# Why does remote-Coulomb mobility grow as the cube of the distance, and when does that stop?

I model the fixed charge in a high-permittivity gate stack as a random sheet 12 nm from Si electrons with degeneracy $g$ = 4 and density $n$ = 5 × 10¹² cm⁻², at 4 K. Where does $\mu\propto d^3$ come from, what are its limits, and is my case inside them?

## Answer

For a degenerate gas and charges of sheet density $N$ at distance $d$,

$$\mu_3=\frac{2}{\pi}\frac{e\,g^2(k_Fd)^3}{\hbar N},\qquad k_Fd\gg1,\quad q_{TF}d\gg1. \tag{1}$$

This is one of four limits of a single integral.

### Premises

Use SI units. The electrons form a sheet of zero thickness with an isotropic parabolic band of mass $m$ and total spin-valley degeneracy $g$. Then $k_F=\sqrt{4\pi n/g}$, $E_F=\tfrac{1}{2}\hbar^2k_F^2/m$, and the density of states is $\nu=gm/2\pi\hbar^2$. The charges have magnitude $e$ and uncorrelated positions. One relative permittivity $\varepsilon$ fills all space.

Assume Boltzmann transport, Born scattering that conserves spin and valley, and linear static screening in the random-phase approximation. Start at $T=0$, where the polarizability equals $\nu$ for $q\le2k_F$. One charge then gives

$$|V(q)|=\frac{e^2e^{-qd}}{2\varepsilon\varepsilon_0(q+q_{TF})}=\frac1\nu\,\frac{q_{TF}\,e^{-qd}}{q+q_{TF}},\qquad q_{TF}=\frac{e^2\nu}{2\varepsilon\varepsilon_0}.$$

### Dimensional analysis

Independent scatterers give $\mu\propto1/N$, and $e/\hbar N$ has the units of mobility. The other parameters supply three lengths, $d$, $1/k_F$ and $1/q_{TF}$. Hence $\mu\hbar N/e$ depends on $g$ and two ratios,

$$a=4k_Fd,\qquad s=\frac{q_{TF}}{2k_F},\qquad\text{with product}\quad b=as=2q_{TF}d.$$

The golden rule fixes the function. With $q=2k_F\sin(\theta/2)$,

$$\frac1\tau=\frac{Nm}{2\pi\hbar^3}\int_0^{2\pi}|V(q)|^2(1-\cos\theta)\,d\theta .$$

Substituting $x=\sin(\theta/2)$ and using $\mu=e\tau/m$,

$$\mu=\frac{\mu_*}{J},\qquad \mu_*=\left(\frac{g}{4}\right)^2\frac{e}{\pi\hbar N},\qquad J=\int_0^1\frac{x^2e^{-ax}\,dx}{(1+x/s)^2\sqrt{1-x^2}}. \tag{2}$$

### Distant charges, $a\gg1$

Put $u=ax$:

$$J=\frac1{a^3}\int_0^a\frac{u^2e^{-u}\,du}{(1+u/b)^2\sqrt{1-u^2/a^2}}.$$

**A. Strong screening, $b\gg1$.** Expand the denominator, extend the range to infinity and use $\int_0^\infty u^je^{-u}du=j!$:

$$J\simeq\frac{2}{a^3}\left[1-\frac6b+\left(\frac{6}{b}\right)^2+\frac6{a^2}\right].$$

The leading term gives (1). On inversion the $1/b^2$ term cancels, so through second order

$$\frac{\mu}{\mu_3}\simeq1+\frac3{q_{TF}d}-\frac3{8(k_Fd)^2}. \tag{3}$$

The exponential confines scattering to $\theta\lesssim1/k_Fd$. The width of this window supplies one power of $k_Fd$, and $1-\cos\theta\simeq\theta^2/2$ supplies two more. Since $|V|\to e^{-qd}/\nu$, the permittivity drops out and $\tau\propto m$, which removes the mass from $\mu$.

**B. Weak screening, $b\ll1$.** With the square root set to one, partial fractions give

$$J\simeq\frac{s^2}{a}\left[1+b-b(2+b)e^bE_1(b)\right].$$

The exponential integral obeys $E_1(b)\simeq-\gamma-\ln b$, with Euler's constant $\gamma$. Restoring the first correction from the root,

$$J\simeq\frac{s^2}{a}\left[1+b\,(2\ln b+2\gamma+1)+\frac1{a^2}\right].$$

### Nearby charges, $a\ll1$

**C. Strong screening, $s\gg1$.** Expanding to first order in $a$ and $1/s$,

$$J\simeq\frac\pi4-\frac{2}{3}\left(a+\frac{4k_F}{q_{TF}}\right).$$

**D. Weak screening, $s\ll1$.** At $a=0$, partial fractions give $J/s^2=\pi/2-d(Ks^2)/ds$, where

$$K=\int_0^1\frac{dx}{(x+s)\sqrt{1-x^2}}=\frac{\operatorname{arcosh}(1/s)}{\sqrt{1-s^2}}\simeq\ln\frac{4k_F}{q_{TF}}.$$

Adding the term linear in $a$,

$$J\simeq s^2\left(\frac{\pi}{2}-a-s\ln\frac{4}{s^2}+s\right).$$

### Scaling and crossovers

| Regime | Leading $\mu/\mu_*$ | $N\mu$ scales as |
|---|---|---|
| A | $a^3/2$ | $g^{1/2}n^{3/2}d^3$ |
| B | $a/s^2$ | $g^{-3/2}n^{3/2}d\,(\varepsilon/m)^2$ |
| C | $4/\pi$ | $g^2$ |
| D | $2/\pi s^2$ | $g^{-1}n\,(\varepsilon/m)^2$ |

Define a crossover as the point where two leading terms are equal:

- A–B: $q_{TF}d=1/\sqrt{2}$
- A–C: $k_Fd=1/(2\pi^{1/3})$
- B–D: $k_Fd=1/(2\pi)$
- C–D: $s=1/\sqrt{2}$

### Temperature in regime A

Let $t=k_BT/E_F$. At fixed $n$ the chemical potential $\zeta$ obeys $e^{\zeta/k_BT}=e^{1/t}-1$. In the long-wavelength screening, $\nu$ becomes $\partial n/\partial\zeta=\nu(1-e^{-1/t})$. Provided $q_{TF}d\,(1-e^{-1/t})\gg1$, a carrier of energy $E$ has $\tau\propto E^{3/2}$. Averaging $E\tau$ with the Fermi function $f$ gives

$$\frac{\mu(T)}{\mu_3}=(1-e^{-1/t})^2\int_0^\infty\left(\frac E{E_F}\right)^{5/2}\left(-\frac{\partial f}{\partial E}\right)dE .$$

The Sommerfeld expansion and the expansion in $e^{\zeta/k_BT}$ yield, respectively,

$$\frac{\mu(T)}{\mu_3}\simeq\begin{cases}1+\dfrac{5\pi^2}{8}t^2,&t\ll1,\\ \dfrac{15\sqrt\pi}{8\sqrt t}\left[1-\dfrac{4+\sqrt{2}}{8t}\right],&t\gg1.\end{cases}$$

### Your numbers

Assume $m$ = 0.2 $m_e$ and $N$ = 10¹² cm⁻². Take the compiled static permittivity of Si, 11.7 (Ioffe Institute, room temperature), and assume it holds throughout the stack at 4 K. The results belong to this model.

Then $k_Fd$ = 4.76 and $q_{TF}d$ = 15.5, which is regime A. With $E_F/k_B$ = 347 K, the relative thermal correction to (1) is 8.2 × 10⁻⁴.

Each charge induces a density of Fourier amplitude $\nu|V|\le e^{-qd}$. The density variance is therefore at most $N\int e^{-2qd}\,d^2q/(2\pi)^2=N/8\pi d^2$. The rms fluctuation is at most 3.3% of $n$, consistent with linear screening.

| $d$ (nm) | $\mu_3$ (cm²/V s) | Full integral $\mu$ (cm²/V s) | $\mu/\mu_3$ |
|---|---|---|---|
| 1 | 963 | 4870 | 5.06 |
| 3 | 2.60 × 10⁴ | 3.86 × 10⁴ | 1.48 |
| 6 | 2.08 × 10⁵ | 2.70 × 10⁵ | 1.30 |
| 12 | 1.66 × 10⁶ | 1.96 × 10⁶ | 1.18 |

Since $s$ = 1.63 exceeds $1/\sqrt{2}$, reducing $d$ leads from A to C, with the crossover at 0.86 nm.

Compared with the leading terms of regimes A and C, whose lines meet at this crossover, the full integral (2) gives a higher mobility at every distance plotted, with $n$ = 5 × 10¹² cm⁻², $N$ = 10¹² cm⁻² and your other parameters held fixed. It approaches the cubic law $\mu_3$ at large $d$. At small $d$ it flattens but stays well above $4\mu_*/\pi$, because $s$ = 1.63 is too small for the strong-screening limit to be accurate.

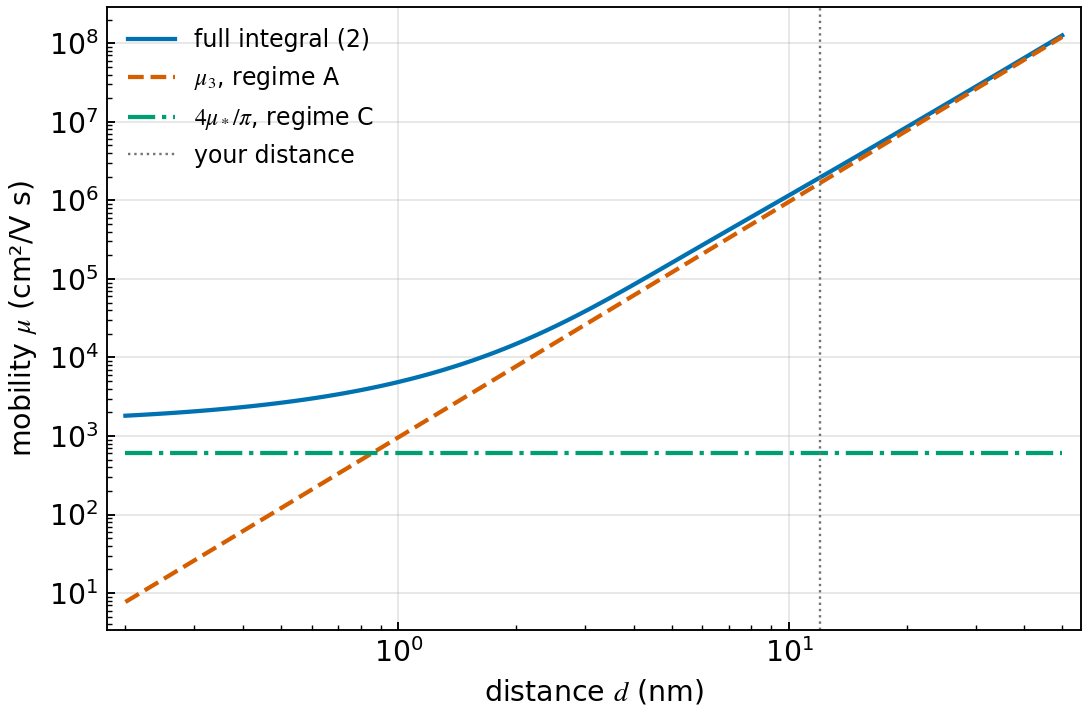

At your distance, the screening term in (3) adds 19.3% and the angular term subtracts 1.7%. Their net ratio, 1.177, compares with 1.176 from the full integral. The screening term falls below one tenth for $d$ above 23 nm.